# Energy-optimal length of a local bitline

## Statement

A column of $N$ SRAM rows is split into $N/n$ segments of $n$ cells. Each cell adds a capacitance $c_l$, including its share of local wire, to the local bitline of its segment. A global bitline spans the column and carries a wire capacitance $c_w$ per row and a junction load $c_j$ per segment. The premises are:

- One access discharges one local bitline by $V_l$ and the global bitline by $V_g$. Both swings are independent of $n$ and at most the supply voltage $V_{DD}$.
- The capacitances are positive, independent of voltage and of $n$, and referred to fixed potentials.
- The energy counted, per column and access, is that drawn from the supply to precharge both lines back to $V_{DD}$.
- The length $n$ is a real number with $1\le n\le N$, unless restricted to divisors of $N$. At $n=N$ the global line and one junction load remain.

The supply energy is

$$E(n)=V_{DD}\left[V_l\,n\,c_l+V_g\left(Nc_w+\frac{Nc_j}{n}\right)\right].\tag{1}$$

Define

$$n_\ast=\sqrt{\frac{Nc_jV_g}{c_lV_l}}.\tag{2}$$

In the **interior range** $1\le n_\ast\le N$, the energy is least at $n=n_\ast$, where it equals

$$E_\ast=E_s+E_w,\qquad E_s=2V_{DD}\sqrt{Nc_jc_lV_gV_l},\qquad E_w=V_{DD}V_gNc_w.\tag{3}$$

Outside this range the optimum is the nearer endpoint, $n=1$ or $n=N$. Inside it, the scaling is set by the ratio of the wire energy $E_w$ to the segmentation energy $E_s$:

$$x=\frac{E_w}{E_s}=\frac{c_w}{2}\sqrt{\frac{NV_g}{c_jc_lV_l}}.\tag{4}$$

The minimum grows as $\sqrt N$ for $x\ll1$ and as $N$ for $x\gg1$. A length other than $n_\ast$ costs the relative excess

$$\delta=\frac{E(n)}{E_\ast}-1=\frac{\cosh u-1}{1+x},\qquad u=\ln\frac{n}{n_\ast}.\tag{5}$$

## Proof and dimensional analysis

Restoring a swing $\Delta V$ on a capacitance $C$ takes the charge $C\Delta V$, for which the supply delivers the energy $V_{DD}C\Delta V$. Adding the local line, $C=nc_l$, and the global line, $C=Nc_w+(N/n)c_j$, gives (1).

The parameters contain two independent dimensions, capacitance and voltage. Hence $E/(c_lV_l^2)$ is a function of $n$, $N$ and the four ratios $V_{DD}/V_l$, $V_g/V_l$, $c_j/c_l$ and $c_w/c_l$. In (1) the first ratio is an overall factor, and the other three combine into two groups:

$$a=\frac{c_jV_g}{c_lV_l},\qquad b=\frac{c_wV_g}{c_lV_l}.$$

These are the charges of one junction and of one row of global wire, in units of the charge of one local cell. With $E_0=V_{DD}V_lc_l$,

$$\varepsilon(n)=\frac{E}{E_0}=n+\frac{aN}{n}+bN.$$

Since $n_\ast^2=aN$, completing the square gives

$$\varepsilon(n)=bN+2n_\ast+\frac{(n-n_\ast)^2}{n}.\tag{6}$$

The last term is nonnegative and vanishes at $n_\ast$, which proves the minimum (3). There the local line and the junctions each take $E_s/2$. Neither $V_{DD}$ nor $c_w$ enters $n_\ast$.

The slope $d\varepsilon/dn=1-n_\ast^2/n^2$ is negative below $n_\ast$ and positive above it, which proves the endpoint rule. The last term of (6) equals $2n_\ast(\cosh u-1)$, and division by $E_\ast/E_0=2n_\ast(1+x)$ gives (5).

## Regimes in the interior range

Equation (3) can be written in two ways,

$$E_\ast=E_s(1+x)=E_w\left(1+\frac1x\right),$$

so the relative correction is $x$ in the segmentation regime and $1/x$ in the wire regime. The crossover lies at $x=1$.

Let one parameter $p$ vary, with $E_s\propto p^m$ and $E_w\propto p^q$. Differentiating (3) gives the local exponent

$$S_p=\frac{\partial\ln E_\ast}{\partial\ln p}=\frac{m+qx}{1+x}.$$

Because $x\propto p^{q-m}$, the crossover is reached at $p_\times=p\,x^{-1/(q-m)}$, provided that this point lies in the interior range. The table expands $S_p$ to first order in $x$ and in $1/x$.

| $p$ | $(m,q)$ | $S_p$ for $x\ll1$ | $S_p$ for $x\gg1$ | $p_\times$ |
|---|---|---|---|---|
| $N$, $V_g$ | $(\tfrac12,1)$ | $\tfrac12+\tfrac x2$ | $1-\tfrac1{2x}$ | $p/x^2$ |
| $c_w$ | $(0,1)$ | $x$ | $1-\tfrac1x$ | $p/x$ |
| $c_j$, $c_l$, $V_l$ | $(\tfrac12,0)$ | $\tfrac12-\tfrac x2$ | $\tfrac1{2x}$ | $px^2$ |

At fixed swings the exponent of $V_{DD}$ is 1. The three capacitance exponents sum to 1 and the three voltage exponents to 2, as the dimension of energy requires.

In terms of rows, the interior range is $N\ge\max(a,1/a)$, and the crossover lies at $N_w=4a/b^2$. A square-root regime in $N$ therefore requires $N_w>\max(a,1/a)$. On both sides of $N_w$ the optimal length is $\sqrt{aN}$ and the number of segments is $\sqrt{N/a}$.

## Endpoint regimes

For $a\le1/N$ the optimum is one cell per segment, with $\varepsilon=1+(a+b)N$. For $a\ge N$ it is a single segment, with $\varepsilon=a+(1+b)N$. Factoring out the leading term of each limit gives the following forms, in which the second term in the bracket is the whole correction.

| Limit, other parameters fixed | Optimal $n$ | Least energy |
|---|---|---|
| $c_j$ small | $1$ | $V_{DD}(V_lc_l+V_gNc_w)\left[1+\frac{aN}{1+bN}\right]$ |
| $V_g/(V_lc_l)$ small | $1$ | $V_{DD}V_lc_l\,[1+(a+b)N]$ |
| $c_j$ large | $N$ | $V_{DD}V_gc_j\left[1+\frac{(1+b)N}{a}\right]$ |
| $V_g/(V_lc_l)$ large | $N$ | $V_{DD}V_g(c_j+Nc_w)\left[1+\frac{N}{a+bN}\right]$ |

By (6), the endpoint values of $\varepsilon$ exceed $bN+2\sqrt{aN}$ by $(1-\sqrt{aN})^2$ at $n=1$ and by $(\sqrt N-\sqrt a)^2$ at $n=N$. Both differences vanish quadratically at their boundaries, so the least energy and its slope are continuous at $a=1/N$ and $a=N$.

## Detuning and rounding

Near the optimum, (5) gives

$$\delta=\frac{u^2}{2(1+x)}\left[1+\frac{u^2}{12}+O(u^4)\right].$$

Far from it, put $r=e^{|u|}$, the factor by which $n$ is too long or too short. Then $\delta=(r/2-1+1/(2r))/(1+x)$, which grows linearly in $r$ for $r\gg1$.

For two allowed lengths $n_1<n_2$,

$$\varepsilon(n_2)-\varepsilon(n_1)=(n_2-n_1)\left(1-\frac{n_\ast^2}{n_1n_2}\right),$$

so the longer one wins when $n_\ast>\sqrt{n_1n_2}$. If $N$ is a power of two, its divisors are powers of two, and in the interior range the best of them has $|u|\le\tfrac12\ln2$. Rounding then costs

$$\delta\le\frac{1}{1+x}\left(\frac{3}{2\sqrt2}-1\right),\tag{7}$$

which is below 6.07 % for every $x>0$.

## Break-even with an unsegmented line

An unsegmented line of capacitance $Nc_l$ and swing $V_f=sV_l$, with no global line, has $\varepsilon=sN$. In the interior range the optimized column takes the fraction

$$\frac{E_\ast}{sNE_0}=\frac bs+\frac2s\sqrt{\frac aN}$$

of that energy. The fraction tends to $b/s$ for large $N$. It is below 1 when $b<s$ and

$$N>N_b=\frac{4a}{(s-b)^2}.$$

For $b\ll s$, $N_b=(4a/s^2)[1+2b/s+O(b^2/s^2)]$. The threshold diverges as $b$ approaches $s$, and for $b\ge s$ segmentation saves no energy.

## Numbers for a column with large segment drivers

Take $N$ = 1024 rows and $c_j/c_l$ = 10. The interior range covers swing ratios $V_g/V_l$ from 9.77 × 10⁻⁵ to 102. For equal swings, $n_\ast$ = 101, and the best divisor of $N$ is 128.

For unequal swings, consider a model column with the assumed values $c_l$ = 0.1 fF, $c_w$ = 0.02 fF, $V_{DD}$ = 0.8 V, $V_l$ = 0.4 V and $V_g$ = 0.1 V. All results below belong to this model.

The groups are $a$ = 2.50, $b$ = 0.0500 and $x$ = 0.506. The optimum is $n_\ast$ = 50.6, with $E_\ast$ = 4.88 fJ. The wire contributes $E_w$ = 1.64 fJ to every total in the table.

The total $E(n)$ is compared with its three parts in the plot, for this model column of 1024 rows, with points at the tabulated lengths. The junctions dominate for short segments and the local line for long ones, and the total is least where these two cross, at $n_\ast$ = 50.6. Each then takes $E_s/2$ = 1.62 fJ, which nearly equals the constant wire energy only because $x$ is close to $1/2$ here.

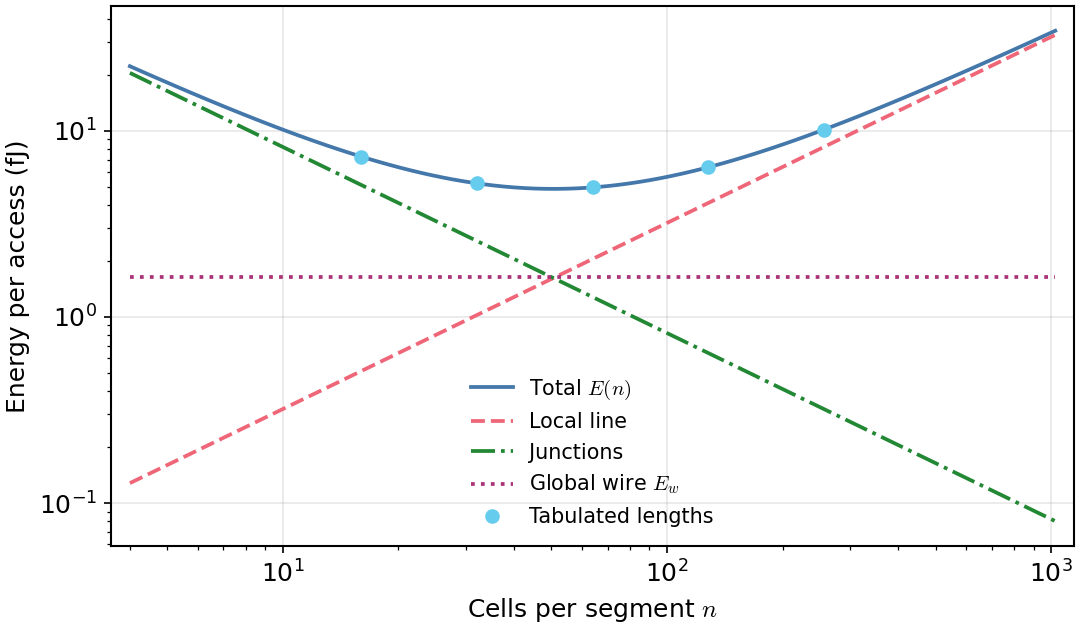

| $n$ | Local line (fJ) | Junctions (fJ) | Total (fJ) | $\delta$ (%) |
|---|---|---|---|---|
| 16 | 0.512 | 5.12 | 7.27 | 49.1 |
| 32 | 1.02 | 2.56 | 5.22 | 7.09 |
| 64 | 2.05 | 1.28 | 4.97 | 1.84 |
| 128 | 4.10 | 0.640 | 6.37 | 30.7 |
| 256 | 8.19 | 0.320 | 10.2 | 108 |

The best division is 16 segments of 64 cells, whose excess lies within the bound of 4.03 % from (7). It stays best for $V_g$ between 80 and 320 mV. Smaller drivers with $c_j=c_l$ would give $n_\ast$ = 16 and $E_\ast$ = 2.66 fJ.

Since $x<1$, the column lies on the segmentation side of the crossover. The exponents are 0.668 for $N$ and $V_g$, 0.336 for $c_w$, and 0.332 for each of $c_j$, $c_l$ and $V_l$. Changing one parameter at a time, $x=1$ is reached at $N_w$ = 4000 rows, $V_g$ = 0.391 V, $c_w$ = 0.0395 fF, $c_j$ = 0.256 fF, $c_l$ = 0.0256 fF or $V_l$ = 0.102 V.

An unsegmented line with the assumed swing $V_f=V_g$ takes 8.19 fJ, and the break-even lies at $N_b$ = 250 rows. At 1024 rows the best division takes 60.6 % of the unsegmented energy.